Keep-out distance around a lined via, inferred from piezoresistance readings

1. Problem

A Cu via of radius b = 2.5 µm has a polymer liner of outer radius a = 3.0 µm and stands in (001) n-type Si. Take x along [100] and y along [010], with the origin at the nominal via axis. Short channels, all along x, form two rows. Row ∥ lies on the positive x axis, so its channels point along the radius. Row ⊥ lies on the positive y axis, so its channels point across the radius.

A reading Y is the relative resistivity change against a distant reference channel. All readings are made up for the exercise.

r (µm) | Y∥ (%) | Y⊥ (%)
6 | −3.42 | 3.66
8 | −1.95 | 2.18
10 | −1.13 | 1.44
15 | −0.49 | 0.63
20 | −0.15 | 0.41

Each reading has an independent Gaussian error of standard deviation s_Y = 0.05 percentage points. The reference adds one unknown offset Y₀ to all ten. The true via axis is displaced by unknown, independent amounts δx and δy, each of zero mean and standard deviation s_pos = 0.05 µm.

Calibration on a piece without vias: a uniaxial tension σ₀ = 50 MPa along the channel gives Y_L = −4.6 %. The same tension across the channel, in the wafer plane, gives Y_T = 2.4 %. Each has an independent error s_cal = 0.1 percentage points.

Find, with their errors, the keep-out distance for a tolerance |Δρ/ρ| ≤ d = 1 %, the stress amplitude in the Si and Young's modulus E of the liner.

2. Stress field

Premises:
- One long via sits in an infinite matrix, with bonded interfaces.
- All three materials are linear elastic and isotropic, with constant coefficients.
- The temperature differs by a uniform ΔT from that of a stress-free state.
- Plane strain holds: all three share the axial strain of freely expanding Si.
- A channel samples this field at one point. Tension is positive.

Measure the radial displacement u from the free thermal expansion of Si. For a material with bulk modulus K, shear modulus μ and linear expansion coefficient α, define

k = K + μ/3,  t = 3(α − α_Si)KΔT,  g = (a/r)².

Hooke's law and radial equilibrium, dσ_r/dr + (σ_r − σ_θ)/r = 0, are solved in each material, with constants A and B, by

u = r(A + Bg),
σ_r = 2kA − 2μBg − t,
σ_θ = 2kA + 2μBg − t,
σ_z = 2(k − μ)A − t.  (1)

In the Si, t = 0, and vanishing stress at infinity requires A = 0. With S = −2μ_Si B,

σ_r = −σ_θ = S(a/r)²,  σ_z = 0.  (2)

3. Resistivity change and keep-out distance

At polar angle θ from [100], (2) gives σ_xx = −σ_yy = Sg cos 2θ and σ_xy = Sg sin 2θ. Take the piezoresistance as linear, with cubic symmetry:

Δρ_xx/ρ = π₁₁σ_xx + π₁₂σ_yy,
Δρ_yy/ρ = π₁₂σ_xx + π₁₁σ_yy,
Δρ_xy/ρ = π₄₄σ_xy.

Projection on a channel at angle ψ to [100] gives

Δρ/ρ = Sg[(π₁₁ − π₁₂) cos 2ψ cos 2θ + π₄₄ sin 2ψ sin 2θ].

Let φ = θ − ψ be the angle between channel and radius. For a channel along [100] or [110] one term remains:

Δρ/ρ = Q(a/r)² cos 2φ,  Q = ΠS,  Π = π_L − π_T.  (3)

Here π_L and π_T are the responses to uniaxial stress along and across the channel. For [100], the present case, Π = π₁₁ − π₁₂; for [110], Π = π₄₄.

The magnitude of (3) falls with r, so a channel in the Si meets the tolerance at or beyond

r_keep = a √(|ΠS cos 2φ|/d),  (4)

measured from the via axis. The maximum over φ, r₀ = a√(|Q|/d), lies in the directions of the two rows. On the diagonals between them the change (3) vanishes.

4. Inversion for Q, r₀ and S

By (3) the readings are modelled as Y∥ = Y₀ + Qg and Y⊥ = Y₀ − Qg. The opposite signs decouple the two least-squares equations. With sums over the five distances and G = Σg² = 0.0925,

Y₀ = Σ(Y∥ + Y⊥)/10 = 0.12 %,
Q = Σg(Y∥ − Y⊥)/(2G) = -14.27 %.  (5)

The offset cancels in Q. The squared residuals, summed and divided by s_Y², give χ² = 7.8. Reading noise with 8 degrees of freedom gives χ² a mean of 8 and a standard deviation of 4, so the data are consistent with (3).

From (4), r₀ = 11.33 µm, which is 8.33 µm beyond the liner. This step uses neither the calibration nor any elastic constant. The value of a drops out too, because the fitted Q scales as 1/a².

The distance r runs along the horizontal axis of the figure, which shows the readings less the offset Y₀ and the fitted curves ±Q(a/r)² for Q = -14.27 % and a = 3.0 µm. The resistivity is lowered in row ∥ and raised in row ⊥, and both changes fall off as 1/r². The two curves enter the tolerance band of ±1 % at the same distance, r₀ = 11.33 µm.

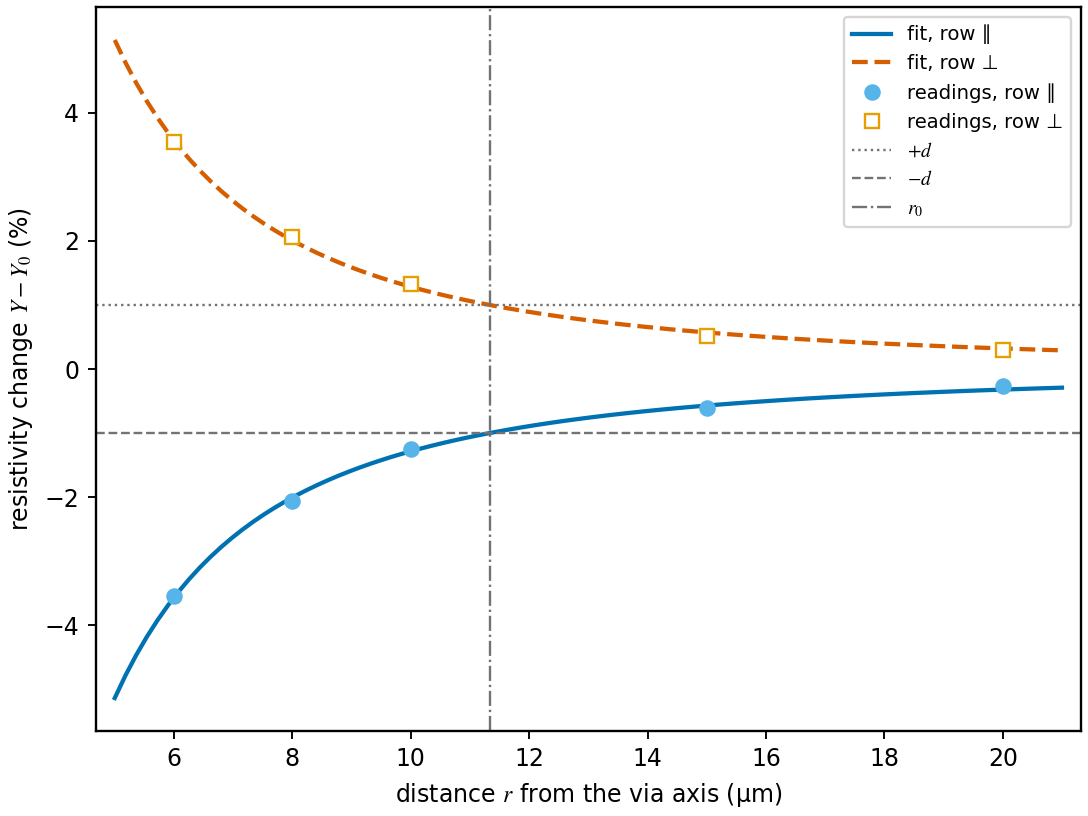

The two rows fix the product ΠS. The calibration separates the factors:

Π = (Y_L − Y_T)/σ₀ = -1.40 GPa⁻¹,
S = Q/Π = 101.9 MPa.

Since S > 0, the Si is in radial tension and hoop compression.

5. Errors of Q, r₀ and S

Work to first order and add independent errors in quadrature. Write ε for a relative standard deviation.

Reading noise. By (5), Q is linear in the readings, with weights ±g/(2G). Its variance is s_Y² · 2G/(2G)² = s_Y²/(2G), so

ε_noise = s_Y/(|Q|√(2G)) = 0.81 %.

Displacement of the axis. The distances shrink by δx in row ∥ and by δy in row ⊥. The change of angle enters cos 2φ at second order. The signals are therefore multiplied by 1 + 2δx/r and 1 + 2δy/r, and (5) gives

δQ/Q = (δx + δy)⟨1/r⟩,  ⟨1/r⟩ = Σ(g²/r)/G = 0.150 µm⁻¹.

Hence ε_pos = √2 s_pos⟨1/r⟩ = 1.06 %. This exceeds ε_noise, and repeating the readings on the same pattern does not reduce it. Together,

ε_Q = √(ε_noise² + ε_pos²) = 1.33 %.

Keep-out distance. The square root in (4) halves the relative error: ε_Q/2 = 0.67 %, or 0.08 µm in r₀.

Stress. The calibration has ε_Π = √2 s_cal/|Y_L − Y_T| = 2.02 %. Then

ε_S = √(ε_Q² + ε_Π²) = 2.42 %,

with the larger share from the calibration.

6. Inversion for the liner modulus

Compiled values of C₁₁, C₁₂ and C₄₄ are 165.64, 63.94 and 79.51 GPa for Si (Oses 2018), and 168.3, 121.2 and 75.7 GPa for Cu (Blaschke). Define the isotropic model solids by the Voigt averages K = (C₁₁ + 2C₁₂)/3 and μ = (C₁₁ − C₁₂ + 3C₄₄)/5. Then μ_Si = 68.0 GPa and k_Cu = 155 GPa. The compiled expansion coefficients are α_Si = 2.6 ppm/K and α_Cu = 16.5 ppm/K (Kaye and Laby).

Assumed model parameters: ΔT = −150 K, and for the polymer (subscript p) α_p = 50 ppm/K and Poisson ratio ν = 0.35. The unknown is its shear modulus m = E/[2(1 + ν)], in terms of which

k_p = κm,  t_p = τm,  κ = 1/(1 − 2ν),  τ = 2(1 + ν)κ(α_p − α_Si)ΔT.

At r = a, continuity of u and σ_r requires of the liner constants A + B = −S/(2μ_Si) and 2k_p A − 2mB − t_p = S. Thus

A = [S(1 − m/μ_Si) + t_p]/[2(k_p + m)],
B = −[S(1 + k_p/μ_Si) + t_p]/[2(k_p + m)].

In the Cu, u is finite on the axis, so u/r is uniform. With f = (b/a)², continuity of u at r = b makes it equal to A + B/f. Continuity of σ_r there gives

2(k_Cu − k_p)A + 2(k_Cu + m)B/f = t_Cu − t_p.

Insert A and B and collect powers of m:

S = −(N₁m + N₂m²)/(D₀ + D₁m + D₂m²),  (6)

N₁ = f(1 + κ)t_Cu + (1 − f)k_Cu τ,
N₂ = (1 − f)τ,
D₀ = (1 − f)k_Cu,
D₁ = 1 + fκ + (κ + f)k_Cu/μ_Si,
D₂ = (1 − f)κ/μ_Si.

For known S this is the quadratic c₂m² + c₁m + c₀ = 0, with c₂ = SD₂ + N₂, c₁ = SD₁ + N₁ and c₀ = SD₀. Here c₂ < 0 < c₀. The roots are then real and of opposite sign, so the positive one is unique:

m = 2c₀/[√(c₁² − 4c₂c₀) − c₁] = 1.11 GPa,
E = 2(1 + ν)m = 3.00 GPa.

7. Error of E

Hold ν, the radii and the compiled values fixed. The logarithmic slope of (6) is

η = ∂ln S/∂ln m = (N₁ + 2N₂m)/(N₁ + N₂m) − m(D₁ + 2D₂m)/(D₀ + D₁m + D₂m²) = 0.777.

At fixed m, S is proportional to ΔT. The fraction of S that is proportional to α_p − α_Si is

w = (1 − f)(k_Cu + m)τ/(N₁ + N₂m) = 0.543.

Differentiating (6) and solving for δE/E = δm/m gives

δE/E = [δS/S − δ(ΔT)/ΔT − w δα_p/(α_p − α_Si)]/η.  (7)

Since η < 1, the inversion amplifies the error of S: the data contribute ε_S/η = 3.1 %. Assume also independent uncertainties of 15 K in ΔT and 5 ppm/K in α_p. By (7) they contribute 12.9 % and 7.4 %, each more than the data. The total is 15 %.

8. Result

Under the premises of sections 2 and 3, with errors of one standard deviation,

r_keep = r₀√|cos 2φ|,  r₀ = (11.33 ± 0.08) µm,
S = (101.9 ± 2.5) MPa,
E = (3.0 ± 0.5) GPa.

The distance r₀ rests on the two rows of readings and the form (3). The stress S needs the calibration as well. The modulus E further needs the elastic model and the assumed ΔT, α_p and ν, and is that of the model liner.